# Rejection cost and exact time step in kinetic Monte Carlo etching

A state of the surface contains $N$ surface atoms, that is, atoms with at least one missing bond to silicon. Atom $i$ is removed at the rate $k_i\ge 0$. The removals are independent and memoryless, and the rates stay constant until the next removal. The symbols used throughout are

$$K=\sum_{i=1}^{N}k_i>0,\qquad k_{\max}=\max_i k_i,\qquad k^*\ge k_{\max}.$$

Here $k^*$ is the rate bound used in a rejection step. A blocked atom counts among the $N$ atoms and has $k_i=0$. Random numbers $u$ are uniform on $(0,1)$, and a trial is one selection of an atom, accepted or not.

## Problem 1: The next removal

Find the joint distribution of the waiting time and the identity of the next atom removed. Give a rule that samples both without rejection.

**Solution.** Atom $i$ alone would survive to time $t$ with probability $e^{-k_it}$. By independence, no removal has occurred by time $t$ with probability

$$S(t)=\prod_{i=1}^{N}e^{-k_it}=e^{-Kt}.$$

Atom $i$ is the first to leave, at time $t$, with the density

$$f_i(t)=k_ie^{-k_it}\prod_{j\ne i}e^{-k_jt}=\frac{k_i}{K}\;Ke^{-Kt}.$$

The density is a product of a factor for the atom and a factor for the time. The two are therefore independent: atom $i$ is chosen with probability $k_i/K$, and the waiting time is exponential with

$$\langle t\rangle=\int_0^\infty t\,Ke^{-Kt}\,dt=\frac1K,\qquad \operatorname{var}t=\frac1{K^2}.$$

To sample the time, set $\Delta t=-\ln u/K$. Then $\Delta t>t$ means $u<e^{-Kt}$, which has probability $e^{-Kt}$, as required. To sample the atom, draw a second, independent $u'$ and take the smallest $i$ for which $k_1+\dots+k_i>u'K$. The interval of $u'$ that leads to atom $i$ has length $k_i/K$. This rejection-free rule uses one selection per removal.

## Problem 2: The number of trials

Now select an atom uniformly and accept its removal with probability $k_i/k^*$. Repeat with fresh random numbers until a removal is accepted. Show that the correct atom distribution results, and find the mean number of trials.

**Solution.** One trial selects and accepts atom $i$ with probability $k_i/(Nk^*)$. Summation over the atoms gives the acceptance probability

$$p=\frac{K}{Nk^*}.$$

Let $n$ be the number of trials up to and including the acceptance. The probability that $n=m$ and that atom $i$ is accepted is

$$(1-p)^{m-1}\frac{k_i}{Nk^*}=\left[(1-p)^{m-1}p\right]\frac{k_i}{K}.$$

The atom thus has the distribution of Problem 1 and is independent of $n$. The number of trials is geometric. Since $n>m$ requires $m$ rejections,

$$\langle n\rangle=\sum_{m=0}^{\infty}P(n>m)=\sum_{m=0}^{\infty}(1-p)^m=\frac1p=\frac{Nk^*}{K}.$$

For the tightest bound, $k^*=k_{\max}$, this becomes

$$\boxed{\langle n\rangle=\frac{Nk_{\max}}{\sum_i k_i}}$$

This is the largest rate divided by the mean rate per atom. Because the rates are nonnegative, $k_{\max}\le K\le Nk_{\max}$, and hence $1\le\langle n\rangle\le N$. The lower limit belongs to equal rates, the upper one to a surface on which a single atom can leave.

The rejection-free rule needs one selection for the same removal, so $\langle n\rangle$ is its advantage in event count.

## Problem 3: The clock of the rejection method

Let every trial, accepted or rejected, advance the clock by an independent exponential increment of mean $1/(Nk^*)$. Show that the time between removals has the distribution of Problem 1. What changes if each increment is replaced by its mean?

**Solution.** Write $\Lambda=Nk^*$, so that $p\Lambda=K$. The sum of $m$ independent exponential increments of rate $\Lambda$ has the density

$$g_m(t)=\frac{\Lambda^mt^{m-1}}{(m-1)!}e^{-\Lambda t}.$$

The increments are independent of the acceptances. Weighting $g_m$ with the geometric distribution of $n$ gives

$$\sum_{m=1}^{\infty}(1-p)^{m-1}p\,g_m(t)
=p\Lambda e^{-\Lambda t}\sum_{m=1}^{\infty}\frac{[(1-p)\Lambda t]^{m-1}}{(m-1)!}
=p\Lambda e^{-p\Lambda t}=Ke^{-Kt}.$$

The waiting time is exponential with mean $1/K$. It is independent of the accepted atom, because $n$ and the increments are. The rejection method and the rejection-free rule therefore generate the same random process, although the first never needs the value of $K$.

With fixed increments the waiting time is $n/\Lambda$. Its mean, $1/(p\Lambda)=1/K$, is unchanged. For the variance, the geometric distribution gives $\langle n(n-1)\rangle=2(1-p)/p^2$, so

$$\operatorname{var}n=\frac{2(1-p)}{p^2}+\frac1p-\frac1{p^2}=\frac{1-p}{p^2},\qquad
\operatorname{var}\frac n\Lambda=\frac{1-p}{K^2}.$$

Fixed increments reproduce the mean time and lower the variance by the factor $1-p$.

## Problem 4: From one removal to a history

A history passes through states with total rates $K_1,\dots,K_J$, one removal from each. The number $N$ and the bound $k^*$ stay fixed. Find the mean number of trials, and the condition under which the rejection-free rule takes less computing time. Then show what goes wrong when $K$ is averaged over states first.

**Solution.** The next state is determined by the atom removed, which is independent of the number of trials and of the waiting time. For given states the means therefore add:

$$\langle n_{\text{tot}}\rangle=\sum_{j=1}^{J}\frac{Nk^*}{K_j}=Nk^*\,\langle t_{\text{tot}}\rangle .$$

The trial count follows the simulated time, with $Nk^*$ trials per unit time.

Let a trial cost the computing time $\tau_r$ and a rejection-free removal, including the update of its rate sums, $\tau_f$. The mean computing times are $\tau_r\langle n_{\text{tot}}\rangle$ and $J\tau_f$. The rejection-free rule is faster if

$$\frac{\tau_f}{\tau_r}<\frac{\langle n_{\text{tot}}\rangle}{J}.$$

The advantage in event count is thus divided by $\tau_f/\tau_r$ to obtain the advantage in computing time.

For an average over states, denoted by an overbar, the Cauchy–Schwarz inequality gives

$$1=\left(\overline{K^{1/2}K^{-1/2}}\right)^2\le\overline{K}\;\overline{K^{-1}} .$$

Hence $Nk^*\,\overline{K^{-1}}\ge Nk^*/\overline K$. Inserting the average rate underestimates the mean number of trials unless $K$ is the same in all the states.

## Problem 5: Removal from a Si(110) terrace

Consider an unreconstructed Si(110) terrace with periodic boundaries and at least four atoms along each surface chain. Initially $M$ of its $N$ surface atoms are blocked by surfactant. An open atom with $b$ bonds to silicon leaves at the rate $k_b$, and a blocked atom has rate zero. The blocked set stays fixed, and a newly exposed atom is open. Find the total rate before and after the first removal.

**Solution.** In the diamond lattice the four bonds of an atom on one sublattice point along

$$[1\,1\,1],\quad[1\,\bar1\,\bar1],\quad[\bar1\,1\,\bar1],\quad[\bar1\,\bar1\,1].$$

Their scalar products with the surface normal $[1\,1\,0]$ are $2,0,0,-2$. One bond points outward, two lie in the layer and one points inward. On the other sublattice all the bond vectors are reversed, which leaves these counts unchanged. A terrace atom therefore lacks its outward bond and has three bonds to silicon. The two bonds in the layer link it into a zigzag chain. The initial total rate is

$$K_{\text{in}}=(N-M)k_3 .$$

Removing an open atom has two effects:

- Its two chain neighbours become chain ends with two bonds each.
- The atom beneath it loses its outward bond, drops from four bonds to three, and joins the surface atoms.

One surface atom has gone and one has been added, so $N$ is unchanged. The number of open atoms is also still $N-M$. If $u_e$ of the two chain ends are open, with $u_e=0,1,2$, then

$$K_{u_e}=(N-M-u_e)k_3+u_ek_2 .$$

With $k_2>k_3$ and the bound $k^*=k_2$, the mean number of trials for the second removal is

$$n_{u_e}=\frac{Nk_2}{(N-M-u_e)k_3+u_ek_2}.$$

For $u_e\ge1$ the bound equals $k_{\max}$, and $n_{u_e}\to N/u_e$ as $k_2/k_3\to\infty$. For $u_e=0$ the fastest open atoms have rate $k_3$. A bound left at $k_2$ then costs $Nk_2/[(N-M)k_3]$ trials, which grows in proportion to $k_2/k_3$. Resetting the bound to $k_{\max}=k_3$ reduces this to $N/(N-M)$.

## Problem 6: Surfactant-blocked Si(110) in a TMAH model

Apply the results to a terrace with $N=$ 10000 surface atoms, of which $M=$ 3000 are blocked, chosen uniformly at random. The temperature is 350 K. The solution of tetramethylammonium hydroxide (TMAH) enters the model through two assumed parameters: the terrace rate $k_3=$ 0.01 s$^{-1}$, and an energy $\varepsilon=$ 0.3 eV by which each further missing bond lowers the activation energy. With a common prefactor,

$$k_2=k_3\,e^{\varepsilon/(k_BT)} .$$

Find the time steps and the rejection cost of the first two removals. For the computing time, take an assumed cost ratio $\tau_f/\tau_r=$ 50.

**Solution.** The chain-end rate is $k_2=$ 209 s$^{-1}$. Before the first removal the open atoms have equal rates. The total rate is $K_{\text{in}}=$ 70 s$^{-1}$, and the mean waiting time is 0.0143 s.

Given that the removed atom was open, the $M$ blocked atoms are distributed uniformly over the other $N-1$ terrace atoms. The two chain neighbours therefore contain $u_e$ open atoms with the probabilities

$$P_0=\frac{M(M-1)}{(N-1)(N-2)},\qquad P_1=\frac{2M(N-1-M)}{(N-1)(N-2)},$$

$$P_2=\frac{(N-1-M)(N-2-M)}{(N-1)(N-2)} .$$

For the second removal, Problems 1, 2 and 5 give:

| Open chain ends $u_e$ | Probability | $K_{u_e}$ (s$^{-1}$) | Mean wait (s) | Trials, $k^*=k_2$ | Trials, $k^*=k_{\max}$ |
|---|---|---|---|---|---|
| 0 | 0.0900 | 70 | 0.0143 | 2.98 × 10⁴ | 1.43 |
| 1 | 0.420 | 279 | 0.00359 | 7490 | 7490 |
| 2 | 0.490 | 488 | 0.00205 | 4280 | 4280 |

**Fixed bound.** With $k^*=k_2$ throughout, each trial advances the clock by 4.79 × 10⁻⁷ s on average. The first removal takes 2.98 × 10⁴ trials on average. The second takes

$$\bar n=\sum_{u_e=0}^{2}P_{u_e}n_{u_e},$$

which is 7930 trials. Inserting the average total rate instead would give 5760, an underestimate, as Problem 4 requires. Per removal, the mean over the first two removals is 1.89 × 10⁴ trials. This is the event-count advantage of the rejection-free rule. Division by the assumed cost ratio leaves a factor of 378 in computing time.

**Bound reset in every state.** With $k^*=k_{\max}$, the first removal takes 1.43 trials on average and the second 5240. The mean per removal is 2620 trials. Without the cost of finding the new bound, the factor in computing time is 52.5. The rejection-free rule is still faster over these two removals, but the first removal by itself is cheaper with rejection, because 1.43 is below the cost ratio.

The surfactant thus acts on the cost in two ways. Blocked terrace atoms waste selections, which gives the factor $N/(N-M)$ as long as no chain end is open. Blocked chain ends take away the fast removals. If both ends are blocked, the total rate returns to its initial value, the waiting time lengthens, and a bound kept at $k_2$ makes the rejection cost rise from 4280 trials for two open ends to 2.98 × 10⁴.

With both chain ends blocked, the second removal takes ever more trials as $\varepsilon$ grows, whereas with one or two open ends the number levels off towards $N/u_e$. The curves show the mean number of trials for the bound $k^*=k_2$, with $N=$ 10000, $M=$ 3000 and a temperature of 350 K held fixed. The vertical line marks the assumed $\varepsilon=$ 0.3 eV, where the curve for two blocked ends already lies above the other two.

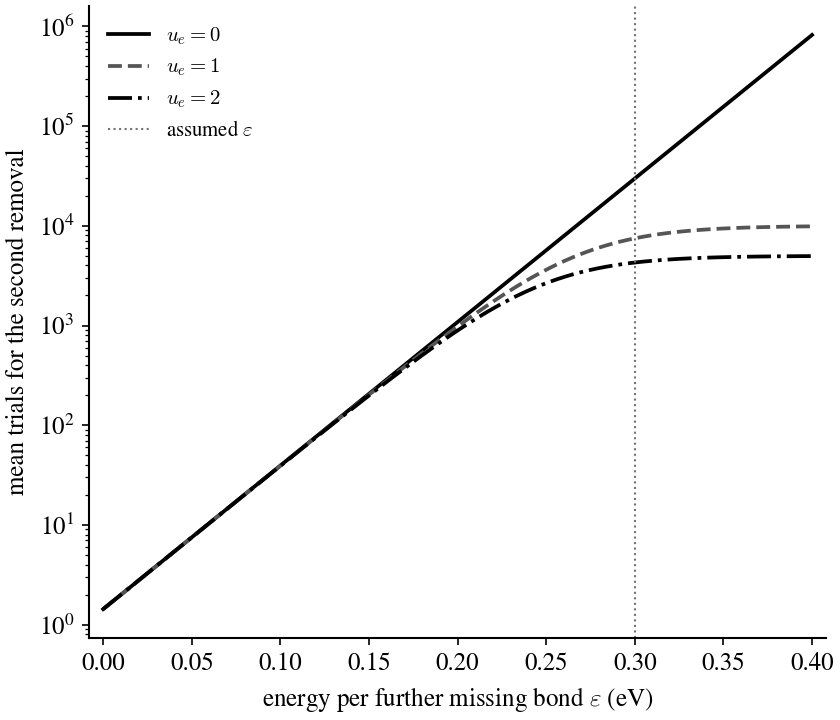

